Series law for the speed of cascaded linear pump stages

RESULT

Take n linear pump stages in series, followed by a backing pump. Stage i has speed Sᵢ and zero-flow compression Kᵢ, and the backing pump has speed Sₙ₊₁. The speed S at the inlet of the first stage is given by

1/S = 1/S₁ + 1/(K₁S₂) + 1/(K₁K₂S₃) + … + 1/(K₁K₂…KₙSₙ₊₁)     (1)

The reciprocal speed of each pump is divided by the compressions of all stages upstream of it. The derivation below uses the conservation of gas and the linear equation of each stage.

1. CONVENTIONS

Stages are numbered in the direction of pumping.

p₀ = pressure at the inlet of stage 1
pᵢ = pressure at the outlet of stage i, for i = 1 … n
T₀ = common reference temperature
Ṅ = number of molecules passing a cross-section per unit time, positive towards the exhaust
Q = kB T₀ Ṅ = throughput

For an ideal gas at T₀, a volume V at pressure p holds N = pV/(kB T₀) molecules. A volume flow V̇ at pressure p therefore carries the throughput Q = pV̇. Throughput has the unit Pa m³/s.

The speed of the cascade is defined as S = Q/p₀, with unit m³/s. It is the volume of gas, measured at the inlet pressure, that the cascade removes per unit time.

2. PREMISES

(a) The gas is ideal and of one species. It has the temperature T₀ at each point where a pressure pᵢ is taken.

(b) The flow is steady and Q > 0. Between the inlet of stage 1 and the inlet of the backing pump no gas is added, withdrawn, condensed or converted.

(c) Each stage is linear:

Q = Sᵢ (pᵢ₋₁ − pᵢ/Kᵢ),   i = 1 … n     (2)

with positive constants Sᵢ and Kᵢ.

(d) The backing pump obeys

Q = Sₙ₊₁ pₙ     (3)

so the pressure at its own outlet does not enter.

(e) The outlet of one stage and the inlet of the next are at the same pressure. A connecting pipe with a pressure drop is counted as a stage of its own, as section 6 shows.

The constants in (2) have a direct meaning. Setting pᵢ = 0 gives Q = Sᵢpᵢ₋₁, so Sᵢ is the speed of the stage with zero pressure at its outlet. Setting Q = 0 gives pᵢ/pᵢ₋₁ = Kᵢ, so Kᵢ is the pressure ratio that the stage holds when no net gas flows.

By premise (b) the same number of molecules per unit time passes every stage. By premise (a) all throughputs refer to the same T₀. The Q in (2) and (3) is therefore one and the same quantity.

3. A MODEL THAT GIVES THE LINEAR STAGE

Equation (2) follows from a simple balance for a Roots stage. For one stage, write p for the inlet pressure and p′ for the outlet pressure. Three flows are counted:

- The rotors take in a volume D per unit time, filled at the inlet pressure. This carries Dp forward.
- The rotors return a volume E per unit time, filled at the outlet pressure. This carries Ep′ backward.
- The gaps between rotors and housing have a conductance C. They carry C(p′ − p) backward.

D, E and C are taken as independent of pressure, with D > E ≥ 0 and C > 0. The net throughput is

Q = Dp − Ep′ − C(p′ − p)
  = (D + C)p − (E + C)p′
  = (D + C) [p − p′(E + C)/(D + C)]

Comparison with (2) gives

S_stage = D + C,   K_stage = (D + C)/(E + C)     (4)

The gap conductance appears in S_stage because S_stage refers to zero outlet pressure, where the gap flow runs forward. Since D > E, the compression is larger than 1. Its derivative with respect to C is (E − D)/(E + C)², which is negative: wider gaps lower the compression.

One combination will be needed later. At equal inlet and outlet pressures the stage has the speed

S_stage (1 − 1/K_stage) = (D + C) − (E + C) = D − E     (5)

The gap conductance cancels, as it must when there is no pressure difference across the gaps.

4. ONE STAGE AND A BACKING PUMP

Begin with n = 1. Dividing (2) by S₁ and solving for the inlet pressure gives

p₀ = Q/S₁ + p₁/K₁

The backing pump fixes the pressure between the two pumps through (3):

p₁ = Q/S₂

Inserting this value gives

p₀ = Q/S₁ + Q/(K₁S₂)

Division by Q, which is positive, yields

1/S = p₀/Q = 1/S₁ + 1/(K₁S₂)     (6)

The two terms have separate origins. Q/S₁ is the inlet pressure that stage 1 would need with zero pressure at its outlet. Q/(K₁S₂) is the additional inlet pressure that compensates the backward flow caused by p₁.

5. ANY NUMBER OF STAGES

Solving (2) for the inlet pressure of stage i gives the recursion

pᵢ₋₁ = Q/Sᵢ + pᵢ/Kᵢ     (7)

Define the product of the first m compressions,

Gₘ = K₁K₂…Kₘ,   G₀ = 1

and the sum

Zₘ = 1/(G₀S₁) + 1/(G₁S₂) + … + 1/(Gₘ₋₁Sₘ)

The claim is that for every m from 1 to n

p₀ = QZₘ + pₘ/Gₘ     (8)

Proof by induction.

Start: for m = 1, Z₁ = 1/S₁ and G₁ = K₁. Equation (8) then reads p₀ = Q/S₁ + p₁/K₁, which is (7) with i = 1.

Step: suppose (8) holds for some m < n. Equation (7) with i = m + 1 gives

pₘ = Q/Sₘ₊₁ + pₘ₊₁/Kₘ₊₁

Inserting this into (8) gives

p₀ = QZₘ + Q/(GₘSₘ₊₁) + pₘ₊₁/(GₘKₘ₊₁)

The first two terms add up to QZₘ₊₁ by the definition of Z. In the last term GₘKₘ₊₁ = Gₘ₊₁. Hence

p₀ = QZₘ₊₁ + pₘ₊₁/Gₘ₊₁

which is (8) for m + 1. This proves the claim.

Now take m = n and insert the backing pump, pₙ = Q/Sₙ₊₁ from (3):

p₀ = Q [Zₙ + 1/(GₙSₙ₊₁)]

Dividing by Q gives 1/S = Zₙ + 1/(GₙSₙ₊₁). Written out, this is (1).

The bracket contains neither Q nor any pressure. Under the premises, the cascade therefore has the same speed at every throughput.

6. CHECKS AND SPECIAL CASES

Large first compression. As K₁ → ∞ with the other constants fixed, all terms of (1) after the first vanish and S → S₁.

Upper bound. All terms of (1) are positive, so 1/S > 1/S₁ and S < S₁. In this model the cascade is slower than its first stage with zero outlet pressure.

A pipe. A pipe of constant conductance C obeys Q = C(pᵢ₋₁ − pᵢ). This is (2) with Sᵢ = C and Kᵢ = 1. For a pipe ahead of a single pump of speed S₂, (6) becomes

1/S = 1/C + 1/S₂

which is the addition of flow resistances in series. A pipe between two pumps enters (1) in the same way: its term 1/C is divided by the compressions upstream of it, and its own factor K = 1 leaves the later terms unchanged.

Merging two stages. Equation (8) with m = 2 can be solved for Q:

Q = (1/Z₂) [p₀ − p₂/(K₁K₂)]

Two linear stages in series thus form one linear stage. Its speed is 1/Z₂, where Z₂ = 1/S₁ + 1/(K₁S₂), and its zero-flow compression is K₁K₂.

7. PRESSURE RATIO UNDER FLOW

Solving (2) for the outlet pressure and dividing by the inlet pressure gives

pᵢ/pᵢ₋₁ = Kᵢ [1 − Q/(Sᵢpᵢ₋₁)]     (9)

For Q > 0 the bracket is smaller than 1. The pressure ratio of a stage under flow therefore lies below its zero-flow compression, and the two quantities must be kept apart when values are inserted into (1).

8. WHICH PUMP LIMITS THE CASCADE

Define the share of term i in the sum (1):

fᵢ = S/(Gᵢ₋₁Sᵢ),   i = 1 … n + 1     (10)

Multiplying (1) by S shows that f₁ + f₂ + … + fₙ₊₁ = 1.

Let the speed Sᵢ be multiplied by a factor a > 1, with all other constants fixed. Term i falls from fᵢ/S to fᵢ/(aS), and the other terms stay. The new speed S* obeys

1/S* = (1/S) [1 − fᵢ(1 − 1/a)]

so that

S* = S/[1 − fᵢ(1 − 1/a)]     (11)

As a → ∞, S* approaches S/(1 − fᵢ). This is the ceiling for what a larger pump at position i can achieve.

If instead the compression Kⱼ is multiplied by a, all terms with i > j are divided by a. The same steps give

S* = S/[1 − (fⱼ₊₁ + … + fₙ₊₁)(1 − 1/a)]     (12)

Comparing (11) for the backing pump with (12) for K₁ gives a useful rule. Their sums of shares are fₙ₊₁ and f₂ + … + fₙ₊₁. For n ≥ 2 the second is larger, so raising K₁ by a given factor increases S more than raising the backing speed by the same factor. For n = 1 the two changes have equal effect.

9. ORDER OF THE STAGES

Suppose stages 1 and 2 are exchanged and keep their constants S and K. The terms of (1) from the third onward contain the product K₁K₂ and do not change. The first two terms change from

1/S₁ + 1/(K₁S₂)   to   1/S₂ + 1/(K₂S₁)

The new sum minus the old one is

(1/S₂)(1 − 1/K₁) − (1/S₁)(1 − 1/K₂)
  = [S₁(1 − 1/K₁) − S₂(1 − 1/K₂)]/(S₁S₂)     (13)

If the numerator is positive, the exchange raises 1/S and lowers the speed. The stage with the larger value of S(1 − 1/K) therefore belongs upstream. By (5) this is the speed at equal pressures, which for the Roots model equals D − E.

The same holds for any two neighbouring stages j and j + 1. The terms before them are unaffected, their own two terms share the positive factor 1/Gⱼ₋₁, and the later terms contain KⱼKⱼ₊₁. If an arrangement is not sorted by decreasing S(1 − 1/K), it has a neighbouring pair in the wrong order, and exchanging that pair raises the speed. Since the number of arrangements is finite, the fastest one is sorted by decreasing S(1 − 1/K).

10. BACKING PUMP WITH A RESIDUAL PRESSURE

Premise (d) can be relaxed. Let the backing pump reach a residual pressure pᵤ > 0 at zero flow:

Q = Sₙ₊₁ (pₙ − pᵤ)

Then pₙ = Q/Sₙ₊₁ + pᵤ. Inserting this into (8) with m = n gives

p₀ = Q/S + pᵤ/Gₙ     (14)

where S is still the value from (1). The inlet pressure is now a straight line in Q with slope 1/S and intercept pᵤ/Gₙ. The ratio Q/p₀ is smaller than S, because p₀ contains the positive intercept. In this case S is read from the slope dp₀/dQ = 1/S.

11. ILLUSTRATION: HYDROGEN FROM AN EPITAXY EXHAUST

A model exhaust line carries hydrogen through two Roots stages into a backing pump. Premises (a) to (e) are adopted, including zero residual pressure and no purge gas between the pumps.

Given conditions:

hydrogen flow: 0.015 mol/s
reference temperature T₀: 293 K

Assumed pump constants for hydrogen:

first Roots stage: S₁ = 0.5 m³/s, K₁ = 10
second Roots stage: S₂ = 0.15 m³/s, K₂ = 15
backing pump: S₃ = 0.03 m³/s

Step 1, throughput. For a molar flow ṅ, Ṅ = NA ṅ and kB NA = R, the gas constant. Hence Q = ṅRT₀ = 36.5 Pa m³/s.

Step 2, terms of the series law:

1/S₁ = 2 s/m³
1/(K₁S₂) = 0.667 s/m³
1/(K₁K₂S₃) = 0.222 s/m³

Their sum is 2.89 s/m³, so the speed at the inlet is

S = 0.346 m³/s

This is 0.692 times S₁.

Step 3, pressures. Starting at the backing pump and applying (7) upstream:

p₂ = Q/S₃ = 1220 Pa
p₁ = Q/S₂ + p₂/K₂ = 325 Pa
p₀ = Q/S₁ + p₁/K₁ = 106 Pa

The quotient Q/p₀ reproduces the speed from step 2. The pressure ratios under flow are p₁/p₀ = 3.08 and p₂/p₁ = 3.75, both below the corresponding K, as (9) requires.

Step 4, shares. Equation (10) gives f₁ = 0.692, f₂ = 0.231 and f₃ = 0.0769. The first Roots stage has the largest share and the backing pump the smallest. Doubling S₃ would raise S to 0.360 m³/s by (11), and no increase of S₃ could bring it above 0.375 m³/s. Doubling K₁ would raise S to 0.409 m³/s by (12).

Which of the constants S₁, K₁, S₂ and S₃ is most worth raising? The plot shows the inlet speed S when one of them is multiplied by a factor a, while all other pump constants keep the values assumed above. For every a > 1 shown, raising S₁ gives the highest speed, followed by K₁, S₂ and S₃.

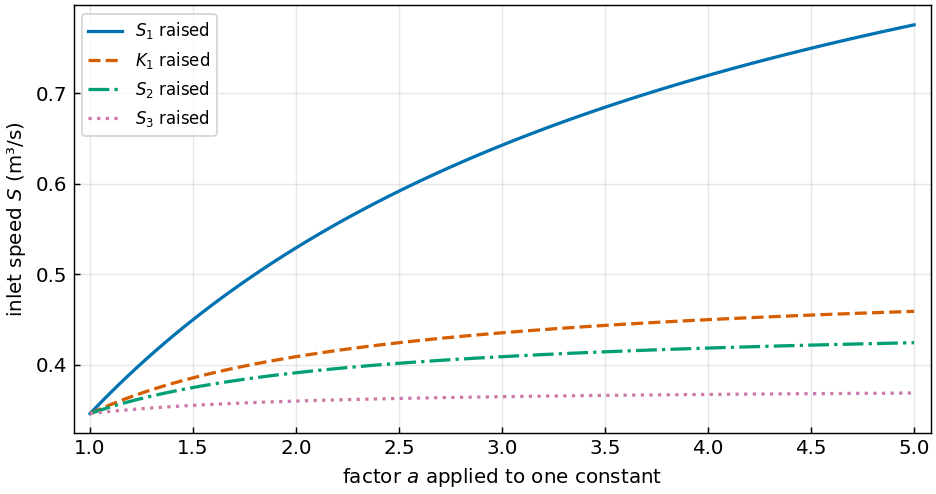

Step 5, order. The speeds at equal pressures, S(1 − 1/K), are 0.450 m³/s for the first Roots stage and 0.140 m³/s for the second. The larger value stands upstream, as section 9 demands. With the two stages exchanged and their constants kept, the speed would be 0.142 m³/s.

For the assumed constants, the model line therefore pumps hydrogen at 0.346 m³/s and holds its inlet at 106 Pa.